# Phonon transmission through one heavy atom: Au in a Cu wire

**Model and conventions.** I take an infinite straight chain of atoms at sites $n$ with spacing $a$. Each atom moves along the wire, and a harmonic spring $K$ joins nearest neighbours. All masses are $M$ except at $n=0$, where the mass is $M+\Delta M$. The springs next to the defect are unchanged. I write

$$\varepsilon=\frac{\Delta M}{M}>-1,$$

and use the time factor $e^{-i\omega t}$, so that $e^{ikna}$ with $0<ka<\pi$ travels to the right. The letter $T$ is the temperature and $\mathcal T$ the transmission probability.

For the wire I take $M$ = 63.546 amu (Cu) and $M+\Delta M$ = 196.967 amu (Au), which gives $\varepsilon$ = 2.10. The spring constant is an assumed parameter, $K$ = 30 N/m, so the frequencies and conductances below belong to this model wire.

## Problem 1. The band of the clean chain

*Find $\omega(k)$ for $\Delta M=0$, the top of the band and the group velocity.*

**Solution.** Newton's law for $u_n e^{-i\omega t}$ reads

$$-M\omega^2u_n=K(u_{n+1}+u_{n-1}-2u_n).$$

With $u_n=e^{ikna}$ this becomes $M\omega^2/K=2(1-\cos ka)=4\sin^2(ka/2)$, hence

$$\omega=\omega_m\sin\frac{ka}{2},\qquad \omega_m=2\sqrt{K/M},\qquad v=\frac{d\omega}{dk}=\frac{a\omega_m}{2}\cos\frac{ka}{2}.$$

For the Cu chain $\omega_m$ = 3.37 × 10¹³ rad/s. As a temperature, $\Theta=\hbar\omega_m/k_B$ = 258 K.

## Problem 2. The amplitude behind the defect

*A wave of unit amplitude comes from the left. Find the transmitted amplitude $t$ and the reflected amplitude $r$.*

**Solution.** I set

$$u_n=e^{ikna}+r\,e^{-ikna}\ (n\le0),\qquad u_n=t\,e^{ikna}\ (n\ge0).$$

Both forms describe the same atom at $n=0$, so $1+r=t$. The equation of motion of that atom is

$$-(M+\Delta M)\omega^2t=K\left(t\,e^{ika}+e^{-ika}+r\,e^{ika}-2t\right).$$

I insert $r=t-1$. The right side becomes $K\left[2t(e^{ika}-1)-2i\sin ka\right]$. On the left I use $-M\omega^2=K(2\cos ka-2)$. The terms in $\cos ka$ cancel, which leaves

$$-\Delta M\,\omega^2\,t=2iK\sin ka\,(t-1).$$

Solving for $t$ gives

$$t=\frac{1}{1-i\,\dfrac{\Delta M\,\omega^2/K}{2\sin ka}}.$$

With $\omega^2/K=(4/M)\sin^2(ka/2)$ and $\sin ka=2\sin(ka/2)\cos(ka/2)$ the fraction reduces to $\varepsilon\tan(ka/2)$:

$$\boxed{t=\frac{1}{1-i\varepsilon\tan(ka/2)}},\qquad r=t-1=\frac{i\varepsilon\tan(ka/2)}{1-i\varepsilon\tan(ka/2)}.$$

The opposite time factor $e^{+i\omega t}$ would replace $t$ by its complex conjugate.

## Problem 3. From amplitudes to energy

*Show that $|t|^2$ is the transmitted fraction of the energy, and write it as a function of $\omega$.*

**Solution.** The spring between $n$ and $n+1$ exerts the force $-K(u_{n+1}-u_n)$ on atom $n+1$. Its mean power is

$$P=\tfrac12\,\mathrm{Re}\left[-K(u_{n+1}-u_n)\,(i\omega u_{n+1}^*)\right]=-\tfrac12\omega K\,\mathrm{Im}\left(u_nu_{n+1}^*\right).$$

On the right this is $\tfrac12\omega K\sin ka\,|t|^2$. On the left the two cross terms between incident and reflected wave are complex conjugates of each other, so their sum is real and drops out. There $P=\tfrac12\omega K\sin ka\,(1-|r|^2)$. The transmitted and reflected fractions are therefore $\mathcal T=|t|^2$ and $\mathcal R=|r|^2$, and the amplitudes of Problem 2 satisfy $\mathcal T+\mathcal R=1$.

With $x=\omega/\omega_m=\sin(ka/2)$ I have $\tan^2(ka/2)=x^2/(1-x^2)$, so

$$\boxed{\mathcal T=\frac{1}{1+\varepsilon^2\tan^2(ka/2)}=\frac{1-x^2}{1-x^2+\varepsilon^2x^2}}.$$

The sign of $\varepsilon$ drops out of $\mathcal T$. For $\varepsilon\ne0$ the transmission vanishes at the zone edge $x=1$. It equals one half where $\varepsilon^2x^2=1-x^2$, that is at

$$x_{1/2}=\frac{1}{\sqrt{1+\varepsilon^2}}.$$

For Au in the Cu wire $x_{1/2}$ = 0.430.

## Problem 4. The Rayleigh law in one dimension

*Find $\mathcal R$ at low frequency, and the reflection rate for a small fraction $c$ of sites carrying such defects.*

**Solution.** From Problem 3,

$$\mathcal R=\frac{\varepsilon^2x^2}{1-x^2+\varepsilon^2x^2}\;\longrightarrow\;\varepsilon^2\frac{\omega^2}{\omega_m^2}\qquad(\omega\to0).$$

I assume that the defects scatter independently, so that reflected powers add and interference between defects is left out. A phonon passes $v/a$ sites per unit time and meets $cv/a$ defects. Since $v\to a\omega_m/2$,

$$\frac1\tau=\frac{c\,v}{a}\,\mathcal R\;\longrightarrow\;\frac{c\,\varepsilon^2\omega^2}{2\omega_m}.$$

This is the Rayleigh law $1/\tau\propto\omega^{d+1}$ for dimension $d=1$.

## Problem 5. The pole of $t$

*Continue $t$ to complex $k$ and find when its pole is a vibration bound to the defect.*

**Solution.** With $z=e^{ika}$ I have $\tan(ka/2)=-i(z-1)/(z+1)$, and

$$t=\frac{1+z}{(1+\varepsilon)+(1-\varepsilon)z}.$$

For $\varepsilon\neq0,1$ the pole lies at

$$z_*=-\frac{1+\varepsilon}{1-\varepsilon}.$$

At the pole $t$ and $r=t-1$ diverge while $r/t\to1$. Dividing the whole wave by $t$ removes the incident part and leaves $u_n=z_*^{|n|}$, a motion without a source. It is bound if $|z_*|<1$, which means $1+\varepsilon<|1-\varepsilon|$. For $-1<\varepsilon<0$ this holds. For $\varepsilon>0$ it fails, because $|1-\varepsilon|<1+\varepsilon$. For $\varepsilon=1$ there is no finite pole.

A light atom thus has a local mode. Its $z_*$ is negative, so neighbours move in antiphase, and $k_*a=\pi+i\kappa$ with $e^{-\kappa}=|z_*|$. The band relation $M\omega^2=K(2-z-1/z)$ gives its frequency:

$$\boxed{\omega_*^2=\frac{\omega_m^2}{1-\varepsilon^2}},\qquad -1<\varepsilon<0.$$

This lies above the band. The Au atom in the Cu wire has $\varepsilon>0$ and binds no mode. The reverse case, a Cu atom in a chain of Au atoms, has $\varepsilon$ = −0.677 and a local mode at 1.36 times the top of the Au band.

## Problem 6. The thermal conductance

*The two halves of the wire end in reservoirs at slightly different temperatures. Express the conductance $G$ through $\mathcal T$.*

**Solution.** I assume harmonic motion, so that each phonon keeps its frequency, and reservoirs that absorb every arriving phonon and emit with the Bose occupation $n(\omega,T)=1/(e^{\hbar\omega/k_BT}-1)$. The modes in $dk$ carry the heat current $\hbar\omega\,v\,n\,\mathcal T\,dk/2\pi$, and $v\,dk=d\omega$. By mirror symmetry $\mathcal T$ is the same from both sides. The net current is

$$J=\int_0^{\omega_m}\frac{d\omega}{2\pi}\,\hbar\omega\,\mathcal T\,\left[n(\omega,T_L)-n(\omega,T_R)\right].$$

For a small difference $T_L-T_R$ I need $\hbar\omega\,\partial n/\partial T$. With $y=\hbar\omega/k_BT$,

$$\hbar\omega\frac{\partial n}{\partial T}=k_B\frac{y^2e^y}{(e^y-1)^2}=k_BE(y),\qquad E(y)=\left[\frac{y/2}{\sinh(y/2)}\right]^2.$$

Therefore

$$\boxed{G=\frac{k_B\omega_m}{2\pi}\int_0^1E\!\left(\frac{\Theta}{T}x\right)\mathcal T(x)\,dx}.$$

This counts the one polarisation of the model, motion along the wire.

## Problem 7. Two limits for a heavy atom

*For $\varepsilon>1$, find $G$ in closed form for low and for high temperature.*

**Solution, low temperature.** I substitute $y=\Theta x/T$. The prefactor becomes $k_B^2T/h$. For $T\to0$ the upper limit goes to infinity and $\mathcal T\to1$. Since $\int_0^\infty E\,dy=\pi^2/3$, the leading term is the conductance quantum

$$G_q=\frac{\pi^2k_B^2T}{3h}.$$

The first correction comes from $\mathcal T\approx1-\varepsilon^2x^2$. With $\int_0^\infty y^2E\,dy=4\pi^4/15$,

$$\frac{G}{G_q}\approx1-\frac{4\pi^2}{5}\,\varepsilon^2\left(\frac{T}{\Theta}\right)^2.$$

For $\varepsilon>1$ this expression is a lower bound at any $T$. The reflection $\mathcal R=\varepsilon^2x^2/[1+(\varepsilon^2-1)x^2]$ does not exceed $\varepsilon^2x^2$, and the part of the integral added beyond $x=1$ is negative because $1-\varepsilon^2x^2<0$ there.

**Solution, high temperature.** For $T\to\infty$ the weight $E$ tends to 1. I set $b=\sqrt{\varepsilon^2-1}$ and split

$$\frac{1-x^2}{1+b^2x^2}=-\frac1{b^2}+\frac{\varepsilon^2}{b^2}\,\frac{1}{1+b^2x^2}.$$

Integration from 0 to 1 gives

$$G_\infty=\frac{k_B\omega_m}{2\pi}\,I(\varepsilon),\qquad I(\varepsilon)=\frac{1}{b^2}\left(\varepsilon^2\,\frac{\arctan b}{b}-1\right).$$

Because $\sinh u\ge u$ for $u\ge0$, the weight satisfies $E\le1$, and $G_\infty$ is an upper bound at finite $T$.

## Problem 8. One Au atom in the Cu wire

*Evaluate $G$ at 10 K and 300 K, with and without the Au atom.*

**Solution.** I evaluate the integral of Problem 6 numerically with $\varepsilon$ = 2.10 and $\Theta$ = 258 K. The clean wire has $\mathcal T=1$.

| $T$ (K) | $G$ clean (W/K) | $G$ with Au (W/K) | ratio |
|---|---|---|---|
| 10 | 9.46 × 10⁻¹² | 9.03 × 10⁻¹² | 0.954 |
| 300 | 7.26 × 10⁻¹¹ | 3.38 × 10⁻¹¹ | 0.465 |

The Au atom removes 4.6 percent of the conductance at 10 K and 54 percent at 300 K.

The limits of Problem 7 frame both values:

- At 10 K the low-temperature formula gives $G/G_q$ = 0.948, below the full result 0.954.
- At 300 K the high-temperature formula gives $G_\infty$ = 3.40 × 10⁻¹¹ W/K, above the full result 3.38 × 10⁻¹¹ W/K.

The weight $E$ at the half-transmission frequency $x_{1/2}$ shows where the difference comes from. It is 0.0019 at 10 K and 0.99 at 300 K. In the cold wire the heat travels in long waves, which the Au atom reflects weakly by the $\omega^2$ law of Problem 4. In the warm wire the upper part of the band also carries heat, and there the heavy atom reflects more than half of the incident energy.

The two limits of Problem 7 meet in the plot of $G$ against $T$, drawn for the Cu wire with and without the Au atom at fixed $K$ = 30 N/m and $\varepsilon$ = 2.10. At low temperature both curves approach the conductance quantum $G_q$. On warming, the curve with Au drops below that of the clean wire and levels off towards $G_\infty$.

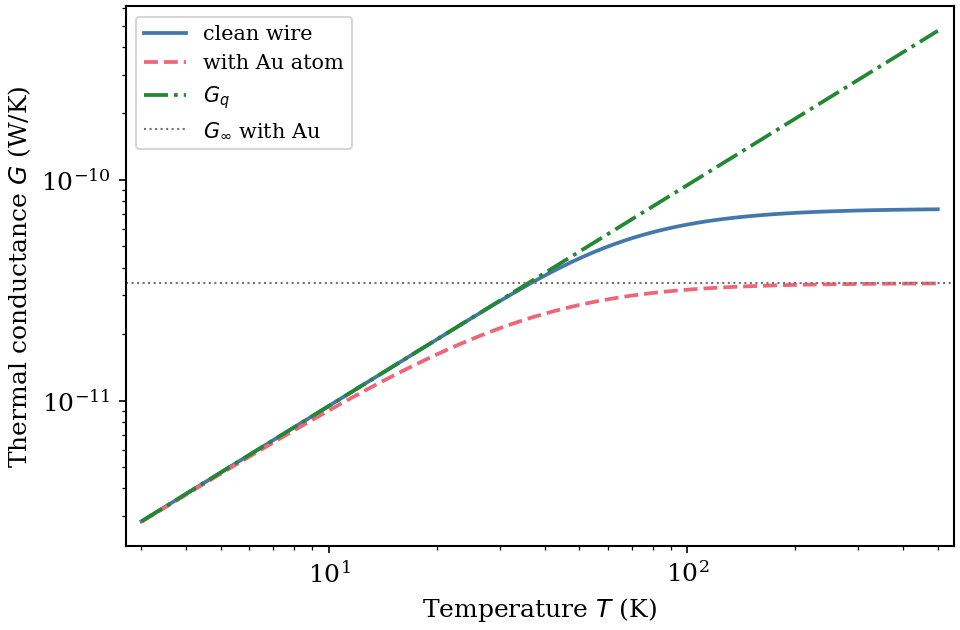

